Relative error of a power-law process model with correlated inputs

1. Premises and conventions

Model: y = C ∏ xᵢ^(aᵢ), i = 1 … n. C > 0 and the real exponents aᵢ are fixed numbers without error. The inputs xᵢ are positive random variables.

Notation:
- E = expectation, Var = variance, Cov = covariance.
- μᵢ = E(xᵢ), sᵢ = standard deviation of xᵢ, rᵢ = sᵢ/μᵢ > 0.
- ρᵢⱼ = correlation coefficient of xᵢ and xⱼ, so ρᵢᵢ = 1 and ρᵢⱼ = ρⱼᵢ.
- s_y = standard deviation of y, and r_y = s_y/E(y).
- y₀ = C ∏ μᵢ^(aᵢ), the model evaluated at the mean inputs.

An "error" here is a relative standard deviation, not a maximum deviation.

Small errors are made precise by a scale ε > 0:

xᵢ = μᵢ(1 + ε uᵢ).

The joint distribution of the uᵢ is held fixed while ε → 0. Each uᵢ has mean 0 and standard deviation σᵢ, and |uᵢ| ≤ B for some finite B. Hence rᵢ = ε σᵢ. Correlations do not change under a shift or a positive rescaling, so the correlation of uᵢ and uⱼ is also ρᵢⱼ.

Claim, as ε → 0:

r_y² = Σᵢ aᵢ² rᵢ² + 2 Σ_{i<j} aᵢ aⱼ ρᵢⱼ rᵢ rⱼ + O(ε³).

The two sums are of order ε². Call their total q², with q ≥ 0.

2. Expansion of the model

Divide y by y₀. C and all μᵢ cancel:

T = y/y₀ = ∏ (1 + ε uᵢ)^(aᵢ).

Take the logarithm and differentiate with respect to ε at fixed uᵢ:

(1/T) dT/dε = Σᵢ aᵢ uᵢ/(1 + ε uᵢ).

At ε = 0, T = 1 and the slope is

L = Σᵢ aᵢ uᵢ.

Taylor's theorem gives

T = 1 + ε L + ε² K,

where K depends on ε and on the uᵢ.

K is bounded. For 0 ≤ ε ≤ 1/(2B) every factor 1 + ε uᵢ is at least 1/2. The second derivative of T with respect to ε is therefore continuous on a closed bounded set of ε and uᵢ, hence bounded there. The integral form of the remainder passes this bound on to K. So E(K), Var(K) and Cov(L, K) stay bounded as ε → 0.

3. Mean and variance

Since E(uᵢ) = 0, E(L) = 0. Therefore

E(T) = 1 + ε² E(K) = 1 + O(ε²).

The constant 1 does not contribute to the variance:

Var(T) = ε² Var(L) + 2ε³ Cov(L, K) + ε⁴ Var(K) = ε² Var(L) + O(ε³).

The factor y₀ cancels from the relative error:

r_y² = Var(y)/E(y)² = Var(T)/E(T)².

The denominator is 1 + O(ε²). It divides a numerator that is O(ε²), so it changes the quotient by O(ε⁴). Thus

r_y² = ε² Var(L) + O(ε³).

The same leading term results if s_y is divided by y₀ instead of E(y).

4. The double sum

Because E(L) = 0,

Var(L) = E(L²) = Σᵢ Σⱼ aᵢ aⱼ E(uᵢ uⱼ) = Σᵢ Σⱼ aᵢ aⱼ ρᵢⱼ σᵢ σⱼ.

Multiply by ε² and use rᵢ = ε σᵢ:

ε² Var(L) = Σᵢ Σⱼ aᵢ aⱼ ρᵢⱼ rᵢ rⱼ.

Split the sum:
- Terms with i = j have ρᵢᵢ = 1 and give Σᵢ aᵢ² rᵢ².
- Terms with i ≠ j come in equal pairs (i, j) and (j, i). Each pair is counted once in i < j and multiplied by 2.

The total is q², which proves the claim. ∎

Consistency check: write y = x² as x·x. Two inputs with exponent 1, equal errors r and correlation 1 give r² + r² + 2r² = 4r². One input with exponent 2 gives 2² r² = 4r², the same value.

5. Consequences for a ratio

Take y = C x₁/x₂, so a₁ = 1 and a₂ = −1:

q² = r₁² + r₂² − 2ρ₁₂ r₁ r₂.

- ρ₁₂ > 0 lowers q below its uncorrelated value. Numerator and denominator then tend to deviate in the same direction.
- ρ₁₂ < 0 raises q.
- From −1 ≤ ρ₁₂ ≤ 1 follows |r₁ − r₂| ≤ q ≤ r₁ + r₂.
- q < r₂ holds exactly when r₁² < 2ρ₁₂ r₁ r₂, that is, when ρ₁₂ > r₁/(2r₂). Under this condition the variation of x₁ compensates part of the variation of x₂.

6. Closed form for lognormal inputs

A second set of premises gives r_y at finite rᵢ. Let the ln xᵢ be jointly normal with means mᵢ and covariances Λᵢⱼ. These inputs are unbounded, so they are treated separately from sections 2 to 4.

For a normal variable Z with mean m and variance v, completing the square in the Gaussian integral gives

E(e^Z) = e^(m + v/2).

Apply this to ln xᵢ and to ln xᵢ + ln xⱼ:

μᵢ = exp(mᵢ + Λᵢᵢ/2),
E(xᵢ xⱼ) = μᵢ μⱼ exp(Λᵢⱼ).

The covariance of xᵢ and xⱼ is E(xᵢ xⱼ) − μᵢ μⱼ. Division by μᵢ μⱼ gives

ρᵢⱼ rᵢ rⱼ = exp(Λᵢⱼ) − 1, so Λᵢⱼ = ln(1 + ρᵢⱼ rᵢ rⱼ).

The chosen rᵢ and ρᵢⱼ must make every argument positive and the matrix Λ positive semidefinite.

ln y is a constant plus Σ aᵢ ln xᵢ. It is normal with variance v = Σᵢ Σⱼ aᵢ aⱼ Λᵢⱼ. If its mean is m, then E(y²) = e^(2m + 2v) and E(y)² = e^(2m + v). Hence

r_y² = e^v − 1 = ∏ᵢ ∏ⱼ (1 + ρᵢⱼ rᵢ rⱼ)^(aᵢ aⱼ) − 1.

For small rᵢ at fixed ρᵢⱼ, ln(1 + z) = z + O(z²) and e^v − 1 = v + O(v²). The leading term is again q².

For the ratio, the two off-diagonal factors each have exponent −1:

r_y² = (1 + r₁²)(1 + r₂²)/(1 + ρ₁₂ r₁ r₂)² − 1.

7. Numerical illustration: sheet resistance of a model metal line

Each line has uniform resistivity η, thickness t, width w and length ℓ, and carries a uniform current density along its length. Its resistance is

R = η ℓ/(w t) = (η/t)(ℓ/w).

The sheet resistance is therefore R_s = η/t, a power law with C = 1 and exponents 1 for η and −1 for t. The statistics refer to a population of such lines.

Assumed parameters of the model:
- mean resistivity 25 Ω nm
- mean thickness 50 nm
- relative standard deviation of resistivity r_η = 3 %
- relative standard deviation of thickness r_t = 4 %
- correlation of resistivity and thickness ρ = −0.5

At the mean inputs, R_s = 0.500 Ω per square.

Contributions to q²:
- resistivity, r_η²: 9.00 × 10⁻⁴
- thickness, r_t²: 0.00160
- correlation, −2ρ r_η r_t: 0.00120
- sum, q²: 0.00370

The correlation term is positive: the negative exponent of t and the negative ρ multiply to a positive sign.

Result: q = 6.083 %. To leading order the standard deviation of the sheet resistance is q η₀/t₀ = 0.0304 Ω per square, where η₀ and t₀ are the mean inputs.

Setting ρ = 0 with the same r_η and r_t would give 5.000 %. The correlation term supplies 32.4 % of q².

The plot below shows q for the sheet resistance against ρ, with r_η = 3 % and r_t = 4 % held fixed. The error falls steadily from r_η + r_t at ρ = −1 to |r_η − r_t| at ρ = 1. It drops below the thickness error r_t once ρ exceeds r_η/(2r_t) = 0.375.

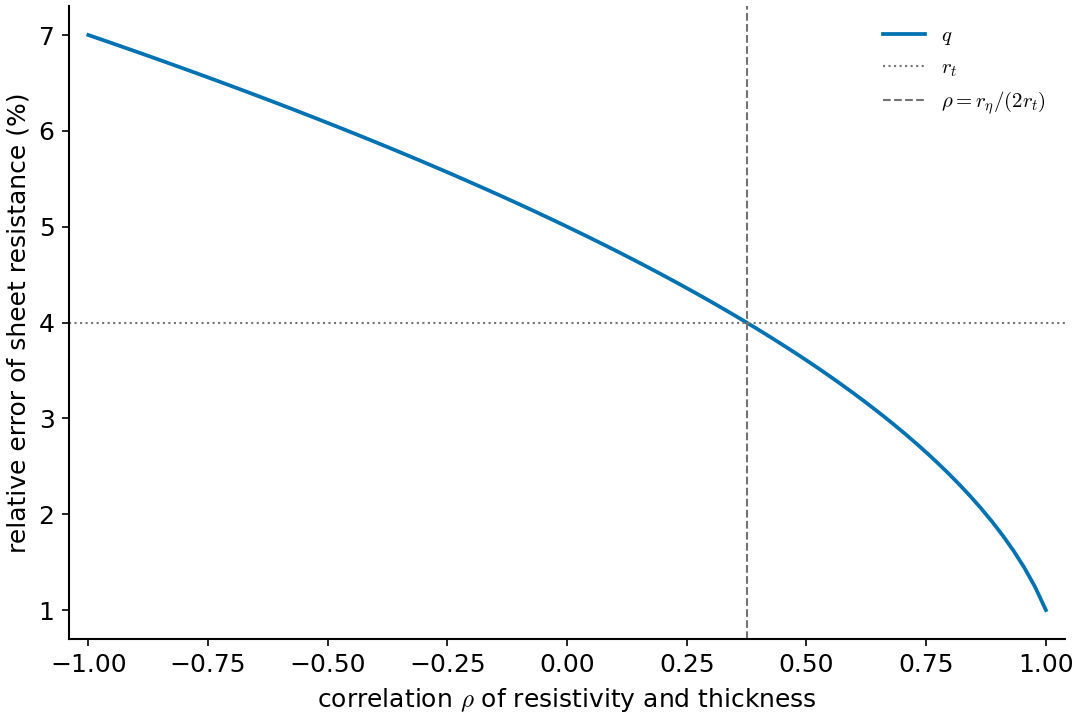

If η and t are further assumed to be jointly lognormal with these means, errors and correlation, the closed form gives r_y = 6.087 %. This exceeds q by 0.075 % of q. For this model line, that is the change caused by keeping all orders in r_η and r_t.